# Apparent reaction order as a mean, its curvature as a variance

A solid of fixed activity is in equilibrium with several vapour species, each of which carries one metal atom. One gas, A, has an adjustable pressure $p$. How steeply does the total metal pressure $P$ respond to $p$, and how does that steepness change?

**Premises and conventions**

- The temperature, the activity of the solid and the pressures of all other reacting gases are fixed. The gases are ideal.
- Every pressure symbol is an equilibrium partial pressure divided by $p^\circ = 1$ bar, so logarithms and powers act on pure numbers.
- The total metal pressure is $P=\sum_i p_i$, a finite sum over the metal-bearing species.
- The apparent reaction order is $m = d\ln P/d\ln p$.

At each **Predict** line, write down your answer before you read the solution.

## Problem 1: One species, one power law

Species $V_i$ forms by

$$\sigma_i\,\mathrm{S(s)} + n_i\,\mathrm{A(g)} + \sum_j b_{ij}\,\mathrm{B}_j\mathrm{(g)} \rightleftharpoons V_i\mathrm{(g)},$$

where a negative coefficient places a substance on the product side. Show that $p_i = k_i\,p^{n_i}$ with $k_i$ independent of $p$.

**Predict:** which quantities will be collected in $k_i$?

### Solution

With $a_S$ the activity of the solid, the law of mass action reads

$$K_i=\frac{p_i}{a_S^{\sigma_i}\,p^{n_i}\prod_j p_{B_j}^{b_{ij}}},\qquad K_i=e^{-\Delta G_i^\circ/RT}.$$

Solving for $p_i$ gives

$$p_i=k_i\,p^{n_i},\qquad k_i=K_i\,a_S^{\sigma_i}\prod_j p_{B_j}^{b_{ij}}.$$

The factor $k_i$ collects the equilibrium constant, the activity of the solid and the pressures of the other gases. The premises fix all of these, so $k_i$ is a positive constant. Taken alone, species $i$ has the order $d\ln p_i/d\ln p=n_i$.

## Problem 2: Two species

Let one species have $n=0$ and the other $n=1$, so that $P=k_0+k_1p$. Find the apparent order.

**Predict:** what is the order when both species have the same pressure?

### Solution

Since $d/d\ln p = p\,d/dp$,

$$m=\frac{p}{P}\frac{dP}{dp}=\frac{k_1p}{k_0+k_1p}.$$

This is the fraction of the metal vapour carried by the species with $n=1$. At equal pressures the order is $1/2$, although neither reaction has a coefficient $1/2$ for gas A. The fractional order comes from the mixture.

## Problem 3: Any number of species

Define the species fractions $w_i=p_i/P$, which are positive and add up to 1. For any quantity $f_i$ attached to the species, write $\langle f\rangle=\sum_i w_i f_i$. Find $m$ for $P=\sum_i k_ip^{n_i}$.

**Predict:** the two-species order was a fraction. Of which average is that fraction a special case?

### Solution

Each term obeys $dp_i/d\ln p=n_ip_i$. Therefore

$$\boxed{\frac{d\ln P}{d\ln p}=\frac{1}{P}\sum_i n_ip_i=\sum_i w_in_i=\langle n\rangle}$$

The apparent order is the mean exponent, weighted by species fractions. For the exponents 0 and 1 the mean reduces to $w_1$, as in Problem 2. A mean with positive weights lies between the smallest and the largest $n_i$, and so does the order.

## Problem 4: How the fractions shift

The exponents $n_i$ are constants, so $\langle n\rangle$ can change only through its weights. Find $dw_i/d\ln p$.

**Predict:** when $p$ rises, which species gain share?

### Solution

Take the logarithm of the fraction, $\ln w_i=\ln p_i-\ln P$, and differentiate. The first term contributes $n_i$ by Problem 1, the second $-\langle n\rangle$ by Problem 3:

$$\frac{d\ln w_i}{d\ln p}=n_i-\langle n\rangle,\qquad \frac{dw_i}{d\ln p}=w_i\,(n_i-\langle n\rangle).$$

Species with an exponent above the current mean gain share, and those below it lose share. The gains and losses cancel:

$$\sum_i w_i(n_i-\langle n\rangle)=\langle n\rangle-\langle n\rangle=0.$$

## Problem 5: The curvature

Find $d^2\ln P/d(\ln p)^2$ and its sign.

**Predict:** weight moves towards the larger exponents as $p$ rises. Can the order fall?

### Solution

Differentiate the mean and insert the result of Problem 4:

$$\frac{d\langle n\rangle}{d\ln p}=\sum_i n_iw_i(n_i-\langle n\rangle)=\langle n^2\rangle-\langle n\rangle^2.$$

To read off the sign, expand the mean squared deviation:

$$\sum_i w_i(n_i-\langle n\rangle)^2=\langle n^2\rangle-2\langle n\rangle^2+\langle n\rangle^2=\langle n^2\rangle-\langle n\rangle^2.$$

Hence

$$\boxed{\frac{d^2\ln P}{d(\ln p)^2}=\langle n^2\rangle-\langle n\rangle^2\ge 0}$$

The curvature is the variance of the exponents. The order cannot fall as $p$ rises. Because all $w_i$ are positive, the variance vanishes if and only if all species share one exponent. In that case $P$ is a pure power of $p$.

## Problem 6: From a point to an interval

An order is often wanted between two pressures $p_a<p_b$:

$$\bar m=\frac{\ln(P_b/P_a)}{\ln(p_b/p_a)}.$$

Relate $\bar m$ to the local orders $m_a$ and $m_b$ at the two ends. Then decide whether a power law extended upwards from $p_a$ with the order $m_a$ gives too much or too little metal vapour at $p_b$.

**Predict:** sketch a curve that bends upwards and draw its tangent at the left end. On which side of the curve does the tangent run?

### Solution

Integrating $d\ln P=m\,d\ln p$ gives

$$\bar m=\frac{1}{\ln(p_b/p_a)}\int_{\ln p_a}^{\ln p_b}m\;d\ln p.$$

The interval order is the average of the local order on the logarithmic pressure scale. By Problem 5, $m$ does not decrease along the interval, so $m_a\le\bar m\le m_b$. Multiplying by $\ln(p_b/p_a)>0$ and exponentiating gives

$$P_a\left(\frac{p_b}{p_a}\right)^{m_a}\le P_b\le P_a\left(\frac{p_b}{p_a}\right)^{m_b}.$$

The tangent runs below the curve. The extended power law gives too little vapour whenever at least two exponents differ.

## Problem 7: A chromia film in steam

A pure chromia film, with activity 1, sits in a furnace tube with steam at pressure $p$ and oxygen at the fixed pressure $p_{\mathrm{O_2}}$. The model admits two chromium vapour species, $\mathrm{CrO_3}$ and $\mathrm{CrO_2(OH)_2}$. Write the reactions, find the order in steam and its curvature, and locate the steam pressure $p^*$ of greatest curvature.

**Predict:** which exponents of $p$ belong to the two species?

### Solution

The balanced reactions are

$$\tfrac12\mathrm{Cr_2O_3(s)}+\tfrac34\mathrm{O_2}\rightleftharpoons\mathrm{CrO_3},$$

$$\tfrac12\mathrm{Cr_2O_3(s)}+\tfrac34\mathrm{O_2}+\mathrm{H_2O}\rightleftharpoons\mathrm{CrO_2(OH)_2}.$$

The steam exponents are 0 and 1. Labelling each species by its exponent,

$$P=k_0+k_1p,\qquad k_0=K_0\,p_{\mathrm{O_2}}^{3/4},\qquad k_1=K_1\,p_{\mathrm{O_2}}^{3/4}.$$

Let $w$ be the hydroxide fraction. For exponents 0 and 1, $\langle n\rangle=\langle n^2\rangle=w$, so

$$m=w=\frac{p}{p+p^*},\qquad \frac{dm}{d\ln p}=w-w^2=w(1-w),\qquad p^*=\frac{k_0}{k_1}=\frac{K_0}{K_1}.$$

Writing $w(1-w)=\tfrac14-(w-\tfrac12)^2$ shows that the curvature peaks at $w=1/2$ with the value $1/4$. This happens at $p=p^*$, where the two species have equal pressures. The oxygen pressure cancels from $p^*$.

Inverting the order gives $p=p^*\,m/(1-m)$. Between $m=1/10$ and $m=9/10$ the steam pressure therefore grows by a factor of 81, whatever the values of $K_0$ and $K_1$.

## Problem 8: Numbers for the film

Take a temperature of 1500 K and an oxygen pressure of 0.2 bar. The standard reaction Gibbs energies at this temperature are assumed model parameters: 170 kJ/mol for $\mathrm{CrO_3}$ and 120 kJ/mol for $\mathrm{CrO_2(OH)_2}$, each per mole of vapour species. The numerical results below belong to this model.

Find $p^*$ and tabulate the order and its curvature at steam pressures of 0.002, 0.02 and 0.2 bar. Then test the power-law extension from the lowest to the highest of these pressures.

**Predict:** which of the three rows will show the greatest curvature?

### Solution

From $K=e^{-\Delta G^\circ/RT}$ and the fixed oxygen pressure, $k_0$ = 3.60 × 10⁻⁷ and $k_1$ = 1.98 × 10⁻⁵. Their ratio gives $p^*$ = 0.0182, that is, a steam pressure of 0.0182 bar.

| Steam pressure (bar) | Total Cr pressure (bar) | Order $m=w$ | Curvature $w(1-w)$ |
|---|---|---|---|
| 0.002 | 3.99 × 10⁻⁷ | 0.0993 | 0.0894 |
| 0.02 | 7.56 × 10⁻⁷ | 0.524 | 0.249 |
| 0.2 | 4.32 × 10⁻⁶ | 0.917 | 0.0763 |

The middle row has the greatest curvature of the three. The order rises down the table, as a non-negative variance requires.

Between the first and last rows the interval order is 0.517, which lies between the two local orders. Extending the first row's power law to the last steam pressure predicts a total chromium pressure of 6.31 × 10⁻⁷ bar. The two-species sum gives 4.32 × 10⁻⁶ bar, larger by a factor of 6.85. The extension falls short because it freezes the species fractions at their first-row values, while the hydroxide fraction grows.

The plot below shows the total chromium pressure, its two contributions and the power law extended from the first row, all at 1500 K and an oxygen pressure of 0.2 bar. The total bends upwards from the flat $\mathrm{CrO_3}$ line towards the rising hydroxide line, and these two lines cross at $p^*$. The power law touches the total at a steam pressure of 0.002 bar and falls increasingly far below it as the steam pressure rises from there.

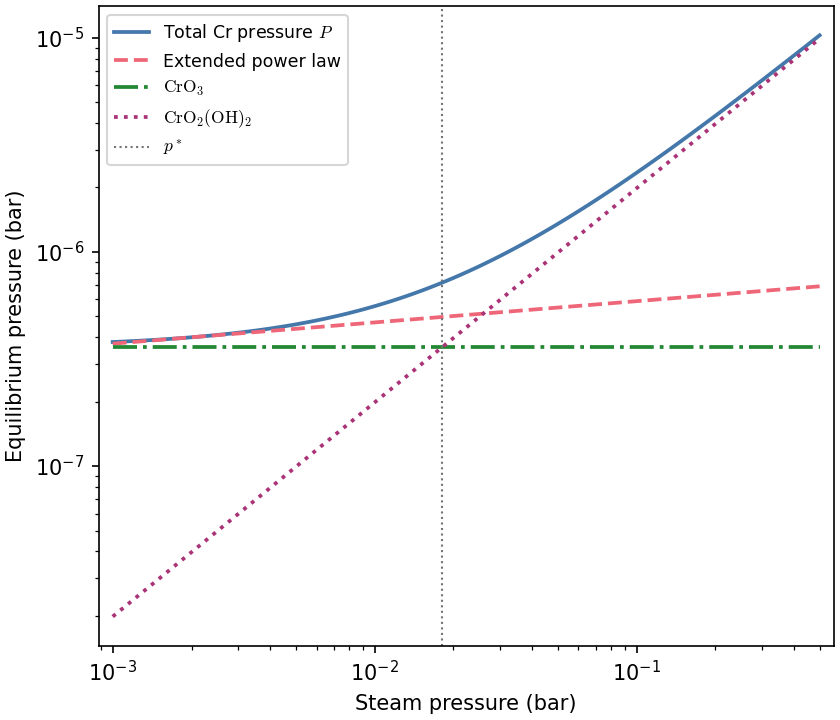

**One last prediction:** hold the steam pressure fixed and vary oxygen instead. What are the order and the curvature now?

Both species carry the oxygen exponent $3/4$. The mean is $3/4$ and the variance is zero, so

$$P=(K_0+K_1p)\,p_{\mathrm{O_2}}^{3/4}.$$

In this two-species model the plot of $\ln P$ against $\ln p_{\mathrm{O_2}}$ is a straight line, while the plot against $\ln p$ bends upwards. The oxygen order is the same for any mixture of the two species. The steam order reads out the mixture directly: it equals the hydroxide fraction.